# Which line width for a fixed 8.1 µm laser?

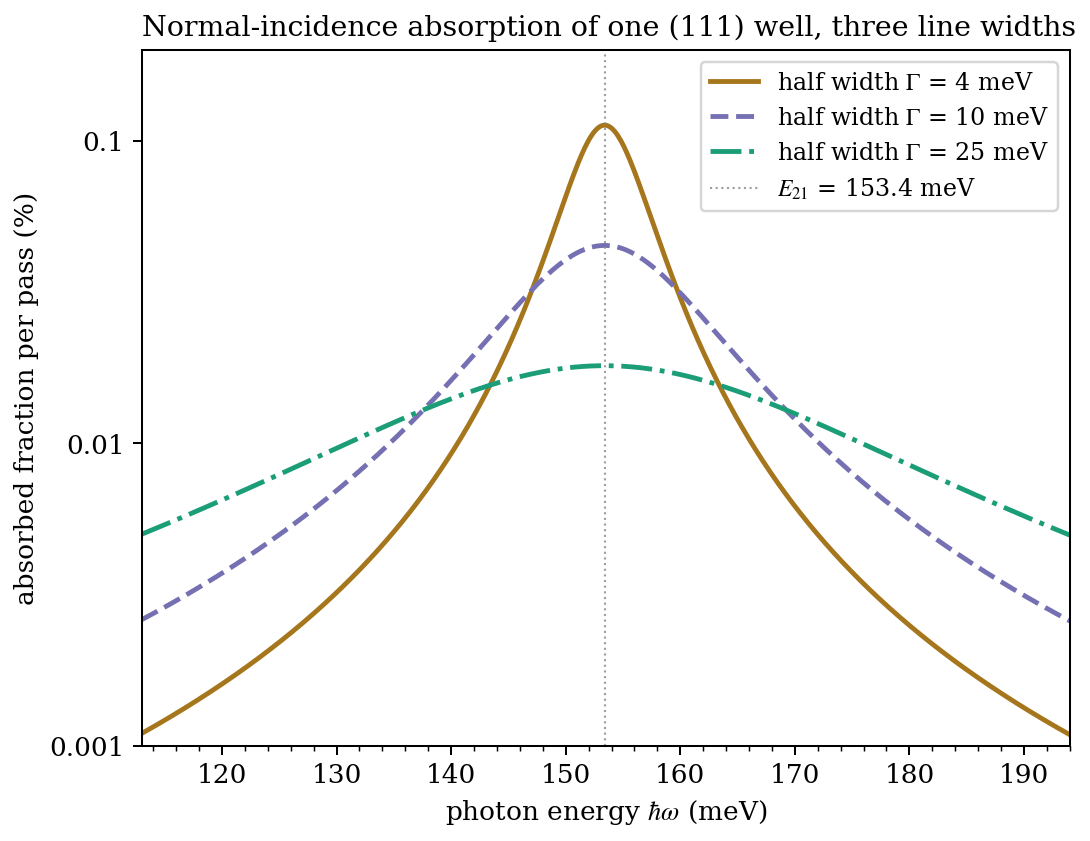

Dear Nomvula,

If you can tune your laser onto the absorption line, take the sample with the 4 meV half width. If it stays fixed at 153.4 meV (8.1 µm), measure where the line really sits before you choose. Up to about 6 meV from the laser, the 4 meV sample is still best; from 6 to 16 meV, the 10 meV one; beyond that, the 25 meV one.

The curves are calculated for electrons in a 3.6 nm diamond quantum well, with light arriving straight onto the layers. Only the line width differs between them. Multiply each peak height by its half width and you get the same product three times: broadening spreads the absorption out without adding any. On the dotted line, the narrow sample therefore wins clearly.

The two limits are crossings in the figure. Keep the curves where they are and move to the right of the dotted line, as if your laser sat above the line centre. The dashed curve overtakes the olive one at about 160 meV, and teal overtakes the dashed one at about 169 meV. The same happens on the left, so only the size of the miss matters.

I can't pick the sample for you from theory, because the estimated miss straddles the second crossing. The model uses parabolic bands; the real bands of diamond could lower the resonance by roughly 10 to 20 meV, and the electric field of the charges in the structure by about 4 meV more. At a miss of 14 meV the 10 meV sample leads, by about 0.015% to 0.014%. At 24 meV the 25 meV sample leads, by about 0.009% to 0.007%. The barrier material could shift the line by several meV again.

There is a simple rule behind this. At a distance $d$ from the line centre, a Lorentzian line of half width $\Gamma$ and fixed area absorbs in proportion to

$$\frac{\Gamma}{d^2+\Gamma^2},$$

which is largest at $\Gamma=d$. The best line is as wide as your miss.

So the three options are:

- **4 meV:** a tunable laser, or a fixed one with a measured miss below 6 meV.
- **10 meV:** a fixed laser, with a measured miss between 6 and 16 meV.
- **25 meV:** a fixed laser, with a measured miss above 16 meV.

Please don't use the percentages as a signal budget yet. They assume $10^{12}$ electrons per cm² in the well, and how to supply them in diamond is still an open question. For a given miss, fewer electrons would lower all three curves by the same factor, leaving the choice unchanged.

Best wishes,
Tomasz